\section*{How series resistance moves the intercept of a C--V plot}

\subsection*{The question}

I have a Au contact of area 10⁻³~cm$^2$ on n-Si, read at 1~MHz by a bridge in parallel mode. A resistance of 200~$\Omega$ lies in series with the junction. I plot $1/C_m^2$ against the reverse bias $V_R$, extend the straight line to zero, and take the barrier height from the intercept. The resistance falsifies that intercept. If I change one thing, be it the resistance, frequency, doping, contact area or bridge mode, which way does the error move, and by what factor?

My premises are a uniform, fully ionised, non-degenerate donor density $N$, a barrier height and a resistance $R$ that do not depend on bias, no junction conductance, and no charging of interface states. The temperature is 300~K. For the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ I use the compiled value $\varepsilon_r=$ 11.7 (300~K, Ioffe Institute). The donor density, 10¹⁶~cm$^{-3}$, and the true intercept voltage, $V_i=$ 0.6~V, are assumed, so the voltages below belong to this model diode.

\subsection*{The relation I need}

I count $V_R$ positive in reverse and write $U=V_i+V_R$, where $V_i$ is the built-in potential less $kT/q$. The depletion charge is $Q=A\sqrt{2q\varepsilon N U}$. Its derivative $C=dQ/dU$ gives
\begin{equation}
\frac{1}{C^2}=\frac{2U}{q\varepsilon N A^2}.
\label{dep}
\end{equation}
This line reaches zero at $V_R=-V_i$.

The bridge sees $R$ in series with $C$. With the time factor $e^{i\omega t}$ the admittance is
\begin{equation}
Y=\frac{1}{R+1/(i\omega C)}=\frac{\omega^2RC^2+i\omega C}{1+\omega^2R^2C^2}.
\end{equation}
In parallel mode the reading is $C_m=\mathrm{Im}\,Y/\omega$, hence
\begin{equation}
C_m=\frac{C}{1+\omega^2R^2C^2},\qquad
\frac{1}{C_m^2}=\frac{1}{C^2}+2\omega^2R^2+\omega^4R^4C^2 .
\label{cm}
\end{equation}
The last term is smaller than the middle one by the factor $(\omega RC)^2/2$. I drop it for now, insert (\ref{dep}) and collect the voltages:
\begin{equation}
\frac{1}{C_m^2}\simeq\frac{2}{q\varepsilon N A^2}\left(V_R+V_i+\Delta V\right),\qquad
\Delta V=q\varepsilon N A^2\omega^2R^2 .
\label{dv}
\end{equation}
The slope keeps its value, so I still read the right $N$. The intercept voltage comes out too large by $\Delta V$. The barrier height follows from
\begin{equation}
\phi_B=qV_i+kT+kT\ln\frac{N_C}{N},
\label{bar}
\end{equation}
with $N_C$ the effective density of states of the conduction band. It is therefore too large by $q\,\Delta V$. For the starting diode $\Delta V=$ 2.62~mV.

\subsection*{Predictions by reasoning}

I keep two steps apart. First, the resistance lifts the whole plot by $2\omega^2R^2$, a height that contains neither bias nor doping nor area. Second, the lift becomes a voltage when I divide it by the slope $2/(q\varepsilon NA^2)$. A rising line that is lifted meets the axis further to the left, so the error is positive. The same lift costs more voltage on a flatter plot.

\textbf{Higher resistance.} I raise $R$ from 200 to 1000~$\Omega$. The slope stays and the lift grows as $R^2$. The error should rise by $5^2$.

\textbf{Lower frequency.} I go from 1~MHz to 100~kHz. The capacitor takes less current, so less voltage is lost in $R$. The lift falls as $\omega^2$, and the error should shrink by $10^2$.

\textbf{Higher doping.} I take 10¹⁷~cm$^{-3}$, ten times the starting density. Here I must first ask where the resistance sits.
\begin{itemize}
\item If it sits in a lead, $R$ stays. The lift is unchanged, the plot is ten times flatter, and the error rises by 10.
\item If it sits in a neutral layer of the same doping, with fixed length and mobility, then $R\propto1/N$. The lift drops by $10^2$ while the flatter slope gives back a factor 10. The error falls by 10.
\end{itemize}
The same change of doping thus moves the error up or down, depending on the seat of $R$.

\textbf{Larger contact.} I take 4 × 10⁻³~cm$^2$, four times the starting area. The slope falls by $4^2$, and the seat of the resistance decides again.
\begin{itemize}
\item A lead resistance stays as it is, so the error rises by $4^2$.
\item The spreading resistance of an equipotential disc of radius $a$ on a half-space of resistivity $\rho$ is $\rho/(4a)$, which varies as $A^{-1/2}$. The lift falls by 4, and the error rises by 4.
\item A uniform column under the contact has $R\propto1/A$. The lift falls by $4^2$, which cancels the change of slope. The error stays.
\end{itemize}

\textbf{Series mode.} I leave the diode alone and switch the bridge. It now reports the capacitance of a series circuit, which is the circuit I have:
\begin{equation}
C_s=-\frac{1}{\omega\,\mathrm{Im}\,Z}=C,\qquad Z=R+\frac{1}{i\omega C}.
\end{equation}
The resistance enters the real part of $Z$ alone. The error should vanish for every $R$.

\subsection*{Calculation}

To check the factors I keep the last term of (\ref{cm}) and do what I would do at the bench: draw a line through two readings, at $V_R=$ 1~V and 5~V. With $\delta=\Delta V/2$, equations (\ref{dep}) and (\ref{cm}) combine to
\begin{equation}
\frac{1}{C_m^2}=\frac{2}{q\varepsilon NA^2}\,\frac{(U+\delta)^2}{U}.
\label{full}
\end{equation}
Let $U_1$ and $U_2$ be the values of $U$ at the two readings. The slope between them is the true slope times
\begin{equation}
s=1-\frac{\delta^2}{U_1U_2}.
\label{slope}
\end{equation}
Extending the line to zero gives the intercept error
\begin{equation}
\Delta V_{12}=\frac{\delta\left(2+\delta/U_1+\delta/U_2\right)}{1-\delta^2/(U_1U_2)} .
\label{chord}
\end{equation}
For small $\delta$ this returns $2\delta=\Delta V$. As long as $s$ is positive, $\Delta V_{12}$ exceeds $\Delta V$, since the numerator is larger than $2\delta$ and the denominator smaller than 1.

The table compares (\ref{dv}) with (\ref{chord}). Each row changes the starting diode in the one respect named.

\begin{center}
\begin{tabular}{llrr}
Change & Predicted factor & $\Delta V$ (mV) & $\Delta V_{12}$ (mV)\\
\hline
none & 1 & 2.62 & 2.62\\
$R$ to 1000~$\Omega$ & $5^2$ & 65.5 & 66.4\\
frequency to 100~kHz & $10^{-2}$ & 0.0262 & 0.0262\\
$N\times10$, $R$ fixed & $10$ & 26.2 & 26.3\\
$N\times10$, $R\propto1/N$ & $10^{-1}$ & 0.262 & 0.262\\
$A\times4$, $R$ fixed & $4^2$ & 41.9 & 42.3\\
$A\times4$, $R\propto A^{-1/2}$ & $4$ & 10.5 & 10.5\\
$A\times4$, $R\propto1/A$ & $1$ & 2.62 & 2.62\\
series mode & 0 & 0 & 0
\end{tabular}
\end{center}

The signs and factors come out as I reasoned. At 1000~$\Omega$ the two-point line gives 1.3\,\% more than the lowest order.

The doping rows need care in use, because the true intercept moves too. At a fixed barrier height, (\ref{bar}) gives
\begin{equation}
V_i(N')-V_i(N)=\frac{kT}{q}\ln\frac{N'}{N},
\end{equation}
which is 59.5~mV for the tenfold density. I used the shifted $V_i$ in those two rows. With $R$ fixed, the intercept I read off rises by 83.2~mV, of which 23.7~mV comes from the resistance. With $R\propto1/N$ it rises by 57.2~mV, less than the true shift, because the error has shrunk. If I took the whole rise for a shift of the true intercept, I would misjudge the change in barrier height between the two densities, in opposite directions in the two cases.

\subsection*{A change too large for the lowest order}

Now I raise $R$ to 5000~$\Omega$, with everything else as at the start. Scaling by $R^2$ predicts $\Delta V=$ 1.64~V. Before calculating, I ask what the dropped term will do. It is $\omega^4R^4C^2$, and $C$ is largest at small reverse bias. It therefore lifts the left end of the plot more than the right end. The line becomes flatter and reaches zero still further to the left. I expect an error above the scaled one and an apparent donor density above the true one.

Equation (\ref{chord}) gives 2.35~V. The slope factor (\ref{slope}) is 0.925, and since the density is read as $N/s$, it comes out 8.09\,\% too high. The barrier height then carries the error
\begin{equation}
\Delta\phi_B=q\,\Delta V_{12}+kT\ln s ,
\end{equation}
because the false density also enters the logarithm in (\ref{bar}). This amounts to 2.35~eV. The logarithm lowers the error but does not change its sign.

\textbf{Moving the readings.} I keep 5000~$\Omega$ and take the readings at 5 and 9~V instead. The lowest order contains no bias and predicts no change. The dropped term does depend on bias, and it weakens as $C$ falls, so the error should move down towards $\Delta V$. The calculation gives 1.85~V, which lies between the earlier result and the scaled one.

Dropping the last term of (\ref{cm}) gives the parabola $\Delta V$, plotted here against $R$ together with the two-point errors for both pairs of readings, with the frequency held at 1~MHz, the area at 10⁻³~cm$^2$, $N$ at 10¹⁶~cm$^{-3}$ and $V_i$ at 0.6~V. Both two-point curves rise above the parabola as $R$ grows, and the pair at 1 and 5~V departs from it much more strongly than the pair at 5 and 9~V.

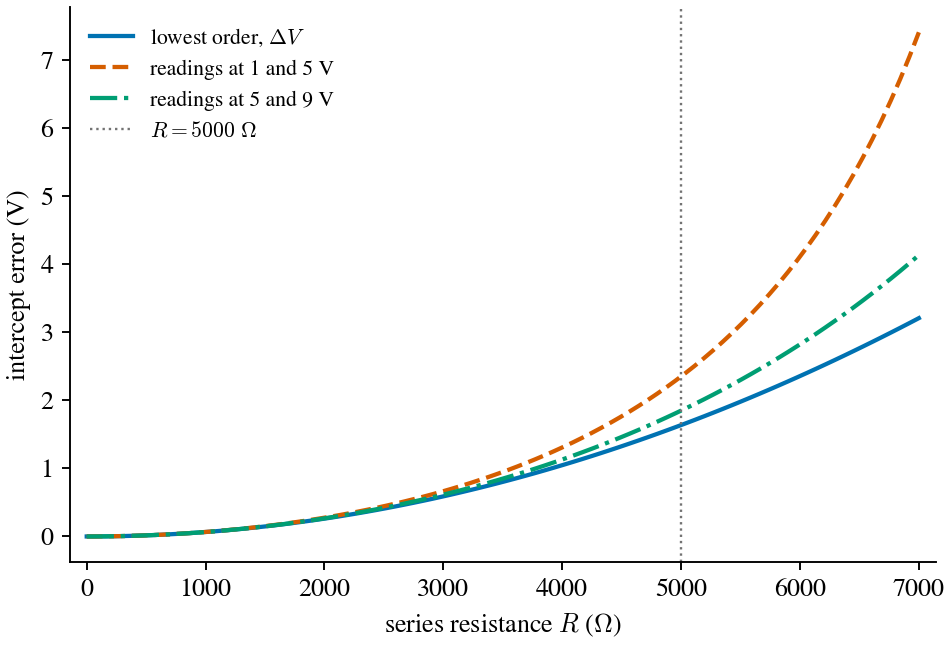

\textbf{Raising $R$ further.} The sign of the error rests on $s>0$. With the first pair of readings, $s$ reaches zero at $\delta=\sqrt{U_1U_2}$. Since $\delta$ grows as $R^2$, this happens at
\begin{equation}
R_0=R\left(\frac{\sqrt{U_1U_2}}{\delta}\right)^{1/2},
\end{equation}
where $R$ and $\delta$ on the right belong to the starting diode. I find $R_0=$ 9560~$\Omega$. There both readings of $C_m$ are equal, the line is horizontal, and it has no intercept. Above $R_0$ the line falls with reverse bias and $\Delta V_{12}$ turns negative. My rule that more resistance means a larger positive error holds for this pair of readings up to $R_0$.